## Strain and rotation from shifts of backscatter diffraction patterns

Electrons diverge from a point source just beneath the surface of a crystal and reach a flat screen. The source is the origin. The screen lies at a distance $Z$ and has a unit normal $\mathbf k$ pointing away from the source, so its points obey $\mathbf r\cdot\mathbf k=Z$.

A reference pattern comes from a stress-free lattice with translations $\mathbf t$. A test pattern comes from a lattice with translations $F\mathbf t$, where the deformation gradient $F$ is uniform over the diffracting volume and $\det F>0$. Each pattern is referred to its own source point and to the same $Z$. Tensile stress is positive, and $I$ is the identity.

### Problem 1. The shift of a feature

Find how the centre lines of the Kikuchi bands, and their crossings, move on the screen when the lattice is deformed.

**Solution.** Let $\mathbf g$ be a reciprocal lattice vector, normalised so that every $\mathbf g\cdot\mathbf t$ is an integer. An electron of wavelength $\Lambda$ travelling along the unit vector $\mathbf s$ satisfies Bragg's law when

$$\mathbf s\cdot\mathbf g=\pm\tfrac12\Lambda|\mathbf g|^2 .$$

These two cones bound a band and are mirror images in the plane $\mathbf g\cdot\mathbf r=0$. We define the centre line of the band as the trace of this plane on the screen. Centre lines cross at zone axes.

The deformation preserves the integers $\mathbf g\cdot\mathbf t$, so $\mathbf g'=F^{-\mathsf T}\mathbf g$ and

$$\mathbf g'\cdot(F\mathbf r)=\mathbf g\cdot\mathbf r .$$

If $\mathbf r$ lies in a reference plane, $F\mathbf r$ therefore lies in the corresponding deformed plane. Provided $(F\mathbf r)\cdot\mathbf k>0$, the ray along $F\mathbf r$ meets the screen after scaling by $Z/((F\mathbf r)\cdot\mathbf k)$. One map thus carries the whole network of centre lines into the new one, and a feature of this network at $\mathbf r$ shifts by

$$\mathbf q=\frac{Z\,F\mathbf r}{(F\mathbf r)\cdot\mathbf k}-\mathbf r . \tag{1}$$

Since $\mathbf q\cdot\mathbf k=Z-Z=0$, the shift lies in the screen.

Replacing $F$ by $cF$ with $c>0$ leaves (1) unchanged. A uniform dilatation divides $|\mathbf g|$ by $c$ and so changes the opening of the cones, but it moves no centre line.

### Problem 2. What small shifts determine

Put $A=F-I$ and expand (1) to first order in $A$. Which tensors $A$ produce no shift at this order?

**Solution.** With $m=(A\mathbf r)\cdot\mathbf k$, the denominator of (1) is $Z+m$. Bringing both terms over it gives

$$\mathbf q=\frac{A\mathbf r-m\,\mathbf r/Z}{1+m/Z}. \tag{2}$$

The numerator is already of first order, so for $|m|\ll Z$

$$\mathbf q=A\mathbf r-\frac{(A\mathbf r)\cdot\mathbf k}{Z}\,\mathbf r . \tag{3}$$

Adding $\lambda I$ to $A$ adds $\lambda\mathbf r$ to each of the two terms, and the additions cancel.

To see whether anything else is lost, choose right-handed detector axes $x,y,z$ with $z$ along $\mathbf k$. Write $\mathbf r=Z(u,v,1)$ and $\mathbf p=\mathbf q/Z$, and define

$$B=A-A_{zz}I ,$$

so that $B_{zz}=0$. Equation (3) becomes

$$\begin{aligned}
p_x&=B_{xz}+B_{xx}u+B_{xy}v-B_{zx}u^2-B_{zy}uv,\\
p_y&=B_{yz}+B_{yx}u+B_{yy}v-B_{zx}uv-B_{zy}v^2 .
\end{aligned} \tag{4}$$

These polynomials vanish over an area of the screen if and only if all their coefficients vanish, that is, if $B=0$. The multiples of $I$ are thus the only tensors that give no shift. The shifts determine the eight components of $B$ and leave the ninth quantity, $A_{zz}$, open.

### Problem 3. Recovering the eight components

Each feature supplies two numbers. Show that four features at the corners of a square, $(u,v)=(\xi a,\eta a)$ with $\xi,\eta=\pm1$, suffice to find $B$.

**Solution.** Because $\xi^2=\eta^2=1$, equations (4) reduce at the corners to

$$\begin{aligned}
p_x&=(B_{xz}-a^2B_{zx})+aB_{xx}\,\xi+aB_{xy}\,\eta-a^2B_{zy}\,\xi\eta,\\
p_y&=(B_{yz}-a^2B_{zy})+aB_{yx}\,\xi+aB_{yy}\,\eta-a^2B_{zx}\,\xi\eta .
\end{aligned}$$

Let $\langle\cdot\rangle$ denote the mean over the four corners. The functions $1,\xi,\eta,\xi\eta$ are orthonormal under this mean. Multiplying by each in turn and averaging isolates one coefficient at a time:

$$\begin{aligned}
B_{xx}&=\langle\xi p_x\rangle/a, & B_{yx}&=\langle\xi p_y\rangle/a,\\
B_{xy}&=\langle\eta p_x\rangle/a, & B_{yy}&=\langle\eta p_y\rangle/a,\\
B_{zy}&=-\langle\xi\eta p_x\rangle/a^2, & B_{zx}&=-\langle\xi\eta p_y\rangle/a^2,\\
B_{xz}&=\langle p_x\rangle+a^2B_{zx}, & B_{yz}&=\langle p_y\rangle+a^2B_{zy}.
\end{aligned} \tag{5}$$

### Problem 4. The ninth component

Take strains and rotations to be small and the crystal to be linearly elastic. Let the diffracting volume share the boundary condition $\sigma\mathbf n=0$ of an unloaded surface with outward unit normal $\mathbf n$. Find the rotation and the full strain, and specialise to a cubic crystal.

**Solution.** Write $A=B+\lambda I$ with $\lambda=A_{zz}$ unknown. The antisymmetric part of $A$ acts on a vector as the product $\boldsymbol\omega\times\mathbf r$. In any right-handed orthonormal frame,

$$\boldsymbol\omega=\tfrac12\,(B_{32}-B_{23},\;B_{13}-B_{31},\;B_{21}-B_{12}). \tag{6}$$

The rotation does not contain $\lambda$ and follows from the shifts alone. The strain is the symmetric part,

$$\varepsilon=E+\lambda I,\qquad E=\tfrac12(B+B^{\mathsf T}).$$

With the stiffness tensor $C$, Hooke's law reads $\sigma=C:E+\lambda\,C:I$. The condition of zero normal stress, $\mathbf n\cdot\sigma\mathbf n=0$, gives

$$\lambda=-\frac{\mathbf n\cdot(C:E)\,\mathbf n}{\mathbf n\cdot(C:I)\,\mathbf n}, \tag{7}$$

provided the denominator is not zero.

For a cubic crystal with unit vectors $\mathbf c_j$ along the cube edges and Voigt constants $C_{11},C_{12},C_{44}$,

$$\sigma=C_{12}(\operatorname{tr}\varepsilon)I+2C_{44}\,\varepsilon+H\sum_{j=1}^3(\mathbf c_j\cdot\varepsilon\,\mathbf c_j)\,\mathbf c_j\otimes\mathbf c_j , \tag{8}$$

where $H=C_{11}-C_{12}-2C_{44}$ and the shear strains are tensor components. Setting $\varepsilon=I$ gives $C:I=(C_{11}+2C_{12})I$. The denominator of (7) is therefore $C_{11}+2C_{12}$ for every orientation, and it is positive for a stable crystal.

In a cubic crystal $\lambda$ thus adds a hydrostatic stress and leaves the shear stresses unchanged. The two remaining conditions in $\sigma\mathbf n=0$, that the shear tractions vanish, are then tests of the measured shifts.

### Problem 5. A (110) surface

Write out the stresses and $\lambda$ for sample axes $\mathbf e_1\parallel[\bar110]$, $\mathbf e_2\parallel[001]$ and $\mathbf e_3=\mathbf n\parallel[110]$.

**Solution.** In this frame the cube edges are $(\mp1,0,1)/\sqrt2$ and $(0,1,0)$. The normal strains along them are $\tfrac12(\varepsilon_{11}+\varepsilon_{33})\mp\varepsilon_{13}$ and $\varepsilon_{22}$. With $C_\pm=\tfrac12(C_{11}+C_{12})\pm C_{44}$, equation (8) gives

$$\begin{aligned}
\sigma_{11}&=C_+\varepsilon_{11}+C_{12}\varepsilon_{22}+C_-\varepsilon_{33}, & \sigma_{12}&=2C_{44}\varepsilon_{12},\\
\sigma_{22}&=C_{12}\varepsilon_{11}+C_{11}\varepsilon_{22}+C_{12}\varepsilon_{33}, & \sigma_{23}&=2C_{44}\varepsilon_{23},\\
\sigma_{33}&=C_-\varepsilon_{11}+C_{12}\varepsilon_{22}+C_+\varepsilon_{33}, & \sigma_{13}&=(C_{11}-C_{12})\varepsilon_{13}.
\end{aligned} \tag{9}$$

The diagonal components of $E$ equal those of $B$, so (7) becomes

$$\lambda=-\frac{C_-B_{11}+C_{12}B_{22}+C_+B_{33}}{C_{11}+2C_{12}} . \tag{10}$$

### Problem 6. Strain and stress in a deformed copper grain

A copper grain has the orientation of Problem 5. In detector components its sample axes are

$$\mathbf e_1=(1,0,0),\quad \mathbf e_2=(0,\cos\tau,-\sin\tau),\quad \mathbf e_3=(0,\sin\tau,\cos\tau),$$

with $\tau$ = 20°. The screen is at $Z$ = 20 mm, and the square of features has a half-side $aZ$ = 10 mm. The reference pattern comes from a point of the grain that is taken to be stress-free. A second point, $L$ = 10 µm away along $\mathbf e_1$, gives these made-up readings:

| $(\xi,\eta)$ | $q_x$ (µm) | $q_y$ (µm) |
|---|---|---|
| $(+,+)$ | -23.9 | 11.3 |
| $(-,+)$ | -32.0 | -33.9 |
| $(-,-)$ | 6.0 | -42.6 |
| $(+,-)$ | 21.3 | 6.7 |

Find the strain and stress at the second point. Use the compiled room-temperature values listed by Blaschke: $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa and $C_{44}$ = 75.7 GPa.

**Solution.** Equations (5) with $a$ = 0.50 give, in the detector frame,

$$10^4B=\begin{pmatrix}
5.85 & -20.80 & -3.06\\
23.62 & 3.33 & -6.41\\
2.05 & 3.60 & 0
\end{pmatrix}.$$

The components in the sample frame are $B_{ij}=\mathbf e_i\cdot B\,\mathbf e_j$:

$$10^4(B_{ij})=\begin{pmatrix}
5.85 & -18.50 & -9.99\\
21.50 & 3.84 & -5.01\\
10.01 & 5.00 & -0.51
\end{pmatrix}.$$

With $C_+$ = 220.45 GPa and $C_-$ = 69.05 GPa, equation (10) gives $10^4\lambda$ = -1.84. The strain $\varepsilon=E+\lambda I$ and the stresses (9) follow:

| $ij$ | $10^4\varepsilon_{ij}$ | $\sigma_{ij}$ (MPa) |
|---|---|---|
| 11 | 4.01 | 96.4 |
| 22 | 2.00 | 53.7 |
| 33 | -2.36 | 0 (imposed) |
| 12 | 1.50 | 22.7 |
| 13 | 0.007 | 0.03 |
| 23 | -0.009 | -0.13 |

The shear tractions $\sigma_{13}$ and $\sigma_{23}$ were not imposed. Both are below one percent of $\sigma_{11}$ in magnitude, so the readings pass the test of Problem 4 at that level.

The relative volume change, which the shifts alone leave open, is $\operatorname{tr}\varepsilon$ = 3.65 × 10⁻⁴. Taking $B$ itself for $A$ would raise all three normal stresses by $-(C_{11}+2C_{12})\lambda$ = 75.6 MPa.

The three normal stresses rise along parallel lines of slope $C_{11}+2C_{12}$ = 410.7 GPa when they are plotted against a trial value of $\lambda$ with $B$ held fixed, while the shear stress $\sigma_{12}$ stays at 22.7 MPa. Every value of $\lambda$ gives the same first-order shifts. The free surface selects the one at which $\sigma_{33}$ crosses zero, $10^4\lambda$ = -1.84.

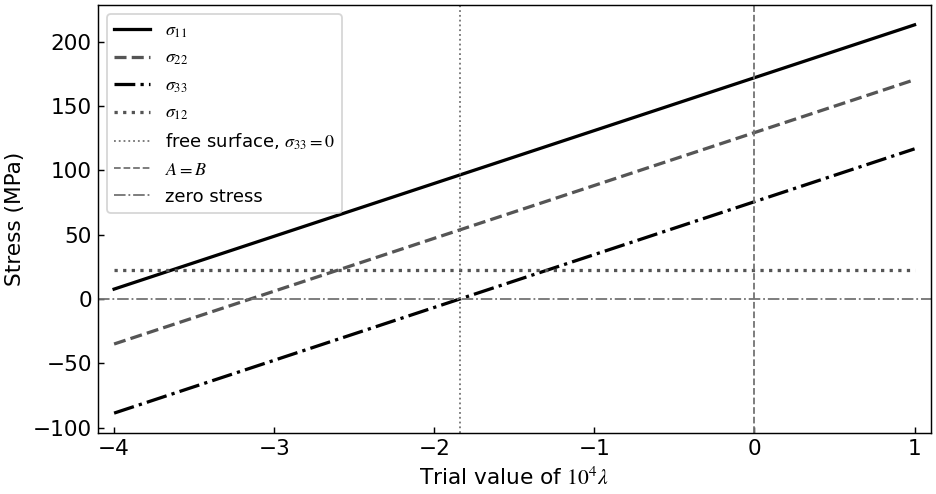

For the recovered $A$, the largest $|m|/Z$ at the four features is 4.7 × 10⁻⁴. By (2), this is the largest relative difference there between the first-order shift (3) and the finite shift (1).

### Problem 7. The lattice curvature of the grain

Define the mean lattice curvature along $\mathbf e_1$ as $\boldsymbol\kappa=\boldsymbol\omega/L$, and find it for this grain. What error would arise if both patterns were referred to the source point of the reference pattern?

**Solution.** Equation (6), applied to the sample-frame components, gives:

| Axis | $\omega_i$ (mrad) | $\kappa_i$ (rad/m) |
|---|---|---|
| $\mathbf e_1$ | 0.50 | 50 |
| $\mathbf e_2$ | -1.00 | -100 |
| $\mathbf e_3$ | 2.00 | 200 |

The component $\kappa_1$ twists the lattice about the line joining the two points, while $\kappa_2$ and $\kappa_3$ bend it. The largest is the bending about the surface normal. The total rotation is 2.29 mrad and $|\boldsymbol\kappa|$ = 229 rad/m. Neither depends on $\lambda$ or on the elastic constants.

Moving the source by $L\mathbf e_1$ leaves $Z$ unchanged and translates the pattern by $L$ along $x$. If this translation is not subtracted, every $p_x$ gains $L/Z$. By (5), $B_{xz}$ gains $L/Z$ and the other seven components stay the same.

The antisymmetric part of this error is a false rotation $L/(2Z)$ about the detector $y$ axis. It adds a false curvature of $1/(2Z)$ = 25 rad/m about that axis, whatever the step $L$. The symmetric part adds $L\cos\tau/(2Z)$ to $\varepsilon_{13}$, and hence by (9) a shear traction

$$\Delta\sigma_{13}=(C_{11}-C_{12})\,\frac{L\cos\tau}{2Z}$$

of 11.1 MPa. This is more than ten times either residual traction in Problem 6, so the free-surface test would expose the error.